\section*{Projection-slice theorem and filtered back projection in magnetic resonance imaging}

\subsection*{Premises and conventions}

The model system is a thin oxide film on a wafer. It carries paramagnetic defects with an areal density $\rho(\mathbf r)$, $\mathbf r=(x,y)$, which is smooth, rapidly decreasing and normalised to unit integral. With $\mathbf n_\theta=(\cos\theta,\sin\theta)$, the projection at angle $\theta$ is
\begin{equation}
p_\theta(s)=\int_{-\infty}^{\infty}\rho(s\,\mathbf n_\theta+t\,\mathbf n_{\theta+\pi/2})\,dt .
\end{equation}
Fourier transforms are $\tilde p(k)=\int p(s)e^{-iks}ds$ and $\tilde\rho(\mathbf k)=\int\rho(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^2r$.

In continuous-wave EPR the swept field $B$ is normal to the film, and a gradient $G>0$ makes the local field $B+G\,\mathbf n_\theta\cdot\mathbf r$. All spins are assumed to be unsaturated, to be detected with equal sensitivity and to share one Lorentzian absorption line of centre $B_r$ and half width at half maximum $\Gamma$. The absorption spectrum $S_\theta(B)$ has unit area. In terms of the position $u=(B_r-B)/G$ it is written $q_\theta(u)=G\,S_\theta(B)$, and the half width becomes the length $w=\Gamma/G$.

\subsection*{Statement}

\textbf{1. Projection-slice theorem.} The transform of a projection is a radial line of the two-dimensional transform:
\begin{equation}\label{slice}
\tilde p_\theta(k)=\tilde\rho(k\,\mathbf n_\theta).
\end{equation}

\textbf{2. Filtered back projection.} The density is the back projection of the projections filtered by $|k|$:
\begin{equation}\label{fbp}
\rho(\mathbf r)=\frac{1}{4\pi^2}\int_0^\pi d\theta\int_{-\infty}^{\infty}dk\,|k|\,\tilde p_\theta(k)\,e^{ik\,\mathbf n_\theta\cdot\mathbf r}.
\end{equation}

\textbf{3. Number of projections.} For an image of side $D$ with $N\times N$ pixels, require that the arc between neighbouring radial lines not exceed the spacing of the image's Fourier grid, up to the Nyquist wave number $K=\pi N/D$. The number $M$ of equally spaced angles must then satisfy $M\ge\pi N/2$.

\textbf{4. Line shape.} Each spectrum is a projection convolved with the line, so that
\begin{equation}\label{line}
\tilde q_\theta(k)=e^{-w|k|}\,\tilde\rho(k\,\mathbf n_\theta).
\end{equation}
Using $q_\theta$ for $p_\theta$ in \eqref{fbp} gives $\rho$ convolved with a point-spread function $H$ of full width at half maximum $W$:
\begin{equation}\label{psf}
H(r)=\frac{w}{2\pi\,(r^2+w^2)^{3/2}},\qquad W=\sqrt{2^{2/3}-1}\;\frac{2\Gamma}{G}.
\end{equation}
The resolution before deconvolution is thus 0.766 times the full linewidth divided by $G$. The filter $|k|e^{w|k|}$ restores $\rho$.

In NMR at fixed field, with gyromagnetic ratio $\gamma>0$, Larmor frequency $\omega_0$ and signal decay $e^{-t/T_2}$, the same statements hold with $u=(\omega-\omega_0)/\gamma G$ and $w=1/(\gamma GT_2)$.

\subsection*{Proof}

\textbf{1.} The change from $(s,t)$ to $\mathbf r$ is a rotation with unit Jacobian, and $s=\mathbf n_\theta\cdot\mathbf r$. Hence $\tilde p_\theta(k)=\int\rho(\mathbf r)e^{-ik\mathbf n_\theta\cdot\mathbf r}d^2r$, which is \eqref{slice}.

\textbf{2.} Fourier inversion reads $\rho=(2\pi)^{-2}\int\tilde\rho\,e^{i\mathbf k\cdot\mathbf r}d^2k$. The points $\mathbf k=k\,\mathbf n_\theta$ with real $k$ and $0\le\theta<\pi$ cover the plane once, apart from the origin, and $d^2k=|k|\,dk\,d\theta$. Inserting \eqref{slice} gives \eqref{fbp}.

\textbf{3.} The grid spacing is $2\pi/D$. Neighbouring lines differ in angle by $\pi/M$, so the longest arc is $K\pi/M$. The condition $K\pi/M\le2\pi/D$ gives $M\ge\pi N/2$.

\textbf{4.} Spins at $s$ are off resonance by $B+Gs-B_r=G(s-u)$. Summing their lines gives
\begin{equation}
q_\theta(u)=\int_{-\infty}^{\infty}p_\theta(s)\,\frac{w/\pi}{(u-s)^2+w^2}\,ds .
\end{equation}
The kernel has the transform $e^{-w|k|}$, and the convolution theorem yields \eqref{line}. This factor is independent of $\theta$, so it acts as an isotropic two-dimensional filter. With the Laplace transform of the Bessel function $J_0$, its inverse transform is
\begin{equation}
H(r)=\frac{1}{2\pi}\int_0^\infty k\,e^{-wk}J_0(kr)\,dk=-\frac{1}{2\pi}\frac{\partial}{\partial w}\frac{1}{\sqrt{r^2+w^2}} .
\end{equation}
Differentiation gives $H$ in \eqref{psf}, and the half-maximum condition $(1+r^2/w^2)^{3/2}=2$ gives $W=2r$.

\subsection*{Inverse problem: the shape of a defect patch}

The defects are assumed to form an elliptical Gaussian patch with principal standard deviations $\sigma_+>\sigma_-$ and its long axis at the angle $\varphi$ to the $x$ axis. These three parameters and $\Gamma$ are unknown. Each spectrum is reduced to the amplitude
\begin{equation}
A=\left|\int S(B)\,e^{i\tau B}\,dB\right|
\end{equation}
at $\tau=10\ \mathrm{mT}^{-1}$. The amplitude $A_0$ is taken without gradient. The amplitudes $A_1,\dots,A_4$ are taken with $G=1$ mT/mm at $\theta_j=(j-1)\pi/4$ and probe the wave number $k_0=G\tau=10\ \mathrm{mm}^{-1}$. The following values are made for the exercise and have independent errors of standard deviation $\varepsilon=0.003$.

\begin{center}
\begin{tabular}{ccccc}
$A_0$ & $A_1$ & $A_2$ & $A_3$ & $A_4$\\
\hline
0.605 & 0.244 & 0.205 & 0.358 & 0.419
\end{tabular}
\end{center}

\textbf{Result.} With standard errors to first order in $\varepsilon$, the parameters of the model are
\begin{equation}\label{result}
\begin{aligned}
\Gamma&=(50.3\pm 0.5)\ \mu\mathrm T, &
\varphi&=(30.9\pm 0.5)^\circ,\\
\sigma_+&=(150.1\pm 0.9)\ \mu\mathrm m, &
\sigma_-&=(79.4\pm 1.1)\ \mu\mathrm m .
\end{aligned}
\end{equation}

\textbf{Derivation.} Without gradient $A_0=e^{-\Gamma\tau}$, so $\Gamma=-\tau^{-1}\ln A_0$ and $w=50.3\ \mu\mathrm m$. The position of the patch enters $\tilde\rho$ as a phase, and $|\tilde\rho(k\mathbf n_\theta)|=e^{-k^2v(\theta)/2}$ with
\begin{equation}
v(\theta)=\sigma_+^2\cos^2(\theta-\varphi)+\sigma_-^2\sin^2(\theta-\varphi)=m+a\cos2\theta+b\sin2\theta .
\end{equation}
Here $\sigma_\pm^2=m\pm c$, $a=c\cos2\varphi$ and $b=c\sin2\varphi$. By \eqref{line}, $A_j=A_0e^{-k_0^2v(\theta_j)/2}$, so each angle supplies a variance $v_j=2k_0^{-2}\ln(A_0/A_j)$. The functions $1$, $\cos2\theta$ and $\sin2\theta$ are orthogonal on the four angles, and unweighted least squares gives
\begin{equation}\label{fit}
m=\frac{2}{k_0^2}\Bigl(\ln A_0-\frac14\sum_j\ln A_j\Bigr),\qquad
a=\frac{1}{k_0^2}\ln\frac{A_3}{A_1},\qquad
b=\frac{1}{k_0^2}\ln\frac{A_4}{A_2},
\end{equation}
where sums run over $j=1,\dots,4$. Then $c=\sqrt{a^2+b^2}$ and, since $a>0$, $\varphi=\frac12\arctan(b/a)$, which gives the values in \eqref{result}.

Omitting the deconvolution amounts to setting $A_0=1$. That leaves $\varphi$ unchanged but adds $2w/k_0$ to both $\sigma_\pm^2$, giving apparent widths of 180 and 128 $\mu$m.

\subsection*{Propagation of errors}

Let $\eta_j=\delta A_j/A_j$ and $\psi_j=2(\theta_j-\varphi)$. Linearising \eqref{fit} gives
\begin{equation}
k_0^2\,\delta m=2\eta_0-\frac12\sum_j\eta_j,\qquad
k_0^2\,\delta a=\eta_3-\eta_1,\qquad
k_0^2\,\delta b=\eta_4-\eta_2 .
\end{equation}
From $\delta c=\cos2\varphi\,\delta a+\sin2\varphi\,\delta b$ and $2c\,\delta\varphi=\cos2\varphi\,\delta b-\sin2\varphi\,\delta a$ it follows that
\begin{equation}
k_0^2\,\delta c=-\sum_j\eta_j\cos\psi_j,\qquad
2ck_0^2\,\delta\varphi=-\sum_j\eta_j\sin\psi_j .
\end{equation}
Furthermore $2\sigma_\pm\delta\sigma_\pm=\delta m\pm\delta c$ and $\delta\Gamma=-\eta_0/\tau$. The $\eta_j$ are independent with variances $\varepsilon^2/A_j^2$, so the standard errors in \eqref{result} are
\begin{equation}
\begin{aligned}
\Delta\Gamma&=\frac{\varepsilon}{\tau A_0},\qquad
\Delta\varphi=\frac{\varepsilon}{2ck_0^2}\Bigl[\sum_j\frac{\sin^2\psi_j}{A_j^2}\Bigr]^{1/2},\\
\Delta\sigma_\pm&=\frac{\varepsilon}{2\sigma_\pm k_0^2}\Bigl[\frac{4}{A_0^2}+\sum_j\frac{(\frac12\pm\cos\psi_j)^2}{A_j^2}\Bigr]^{1/2}.
\end{aligned}
\end{equation}
These errors hold for a known gradient. Since $\sigma_\pm\propto1/k_0$, a calibration error adds $\delta\sigma_\pm/\sigma_\pm=-\delta G/G$ and affects neither $\Gamma$ nor $\varphi$.

Five data and four parameters leave one check. The model requires $v_1+v_3=v_2+v_4$, so $\chi=\ln(A_1A_3/A_2A_4)$ should vanish within $\Delta\chi=\varepsilon(\sum_jA_j^{-2})^{1/2}=0.022$. The data give $\chi=0.017$ and pass this check.

At a general wave number $k>0$, with $\varepsilon$ held fixed, the error of $A_j$ contributes to $v_j$ the error
\begin{equation}
\Delta v=\frac{2\varepsilon}{k^2}\,e^{wk+vk^2/2}.
\end{equation}
Its logarithmic derivative vanishes for $wk+vk^2=2$, so it is smallest at $k_*=4/(w+\sqrt{w^2+8v})$. For $v=m$ this is $10.2\ \mathrm{mm}^{-1}$. As $v\to0$, $k_*\to2/w$ and $\Delta v\to e^2\varepsilon w^2/2$: after deconvolution, the smallest detectable variance depends on the noise as well as on $w$.

The minimum of $\Delta v$ arises because the factor $k^{-2}$ falls while the inverse amplitude $e^{wk+vk^2/2}$ grows, as the figure shows for $v=\sigma_+^2$, $m$, $\sigma_-^2$ and $v\to0$ at fixed $\varepsilon=0.003$ and $w=50.3\ \mu\mathrm m$. The wave number used, $k_0=10\ \mathrm{mm}^{-1}$, lies close to the optimum for $v=m$ and between those for the long and short axes, 8.4 and $14.3\ \mathrm{mm}^{-1}$. No curve falls below $e^2\varepsilon w^2/2=28\ \mu\mathrm m^2$, which the curve for $v\to0$ reaches at $2/w=40\ \mathrm{mm}^{-1}$, beyond the plotted range.

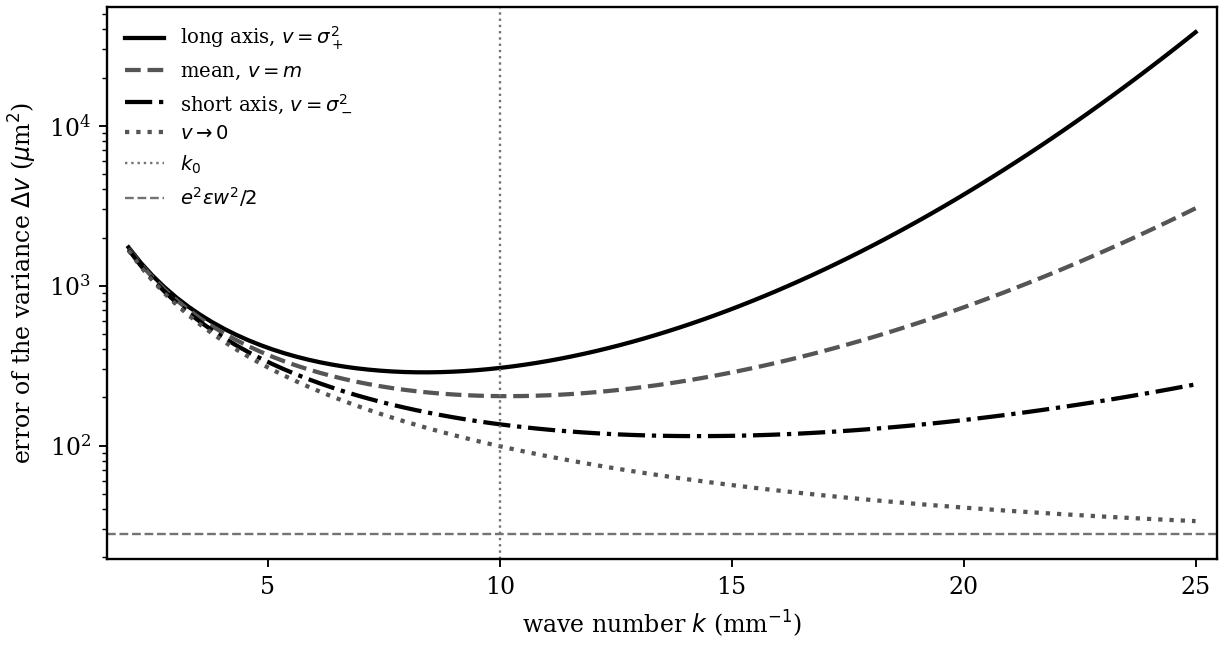

\subsection*{Consequences for the image}

Without deconvolution, the image of this model has the resolution $W=77.0\ \mu\mathrm m$. By \eqref{fbp} and \eqref{line}, its height at the centre of the patch, relative to the true density $1/(2\pi\sigma_+\sigma_-)$, is
\begin{equation}
\frac{\sigma_+\sigma_-}{\pi}\int_0^\pi d\theta\int_0^\infty k\,e^{-wk-v(\theta)k^2/2}\,dk=0.57.
\end{equation}
An image made without the Gaussian assumption, with $D=1$ mm and $N=32$, needs at least 51 projections by statement 3. Its pixels measure $31.2\ \mu\mathrm m$, less than $W$, and deconvolution multiplies the Fourier amplitudes at the Nyquist wave number, together with their errors, by $e^{wK}=160$.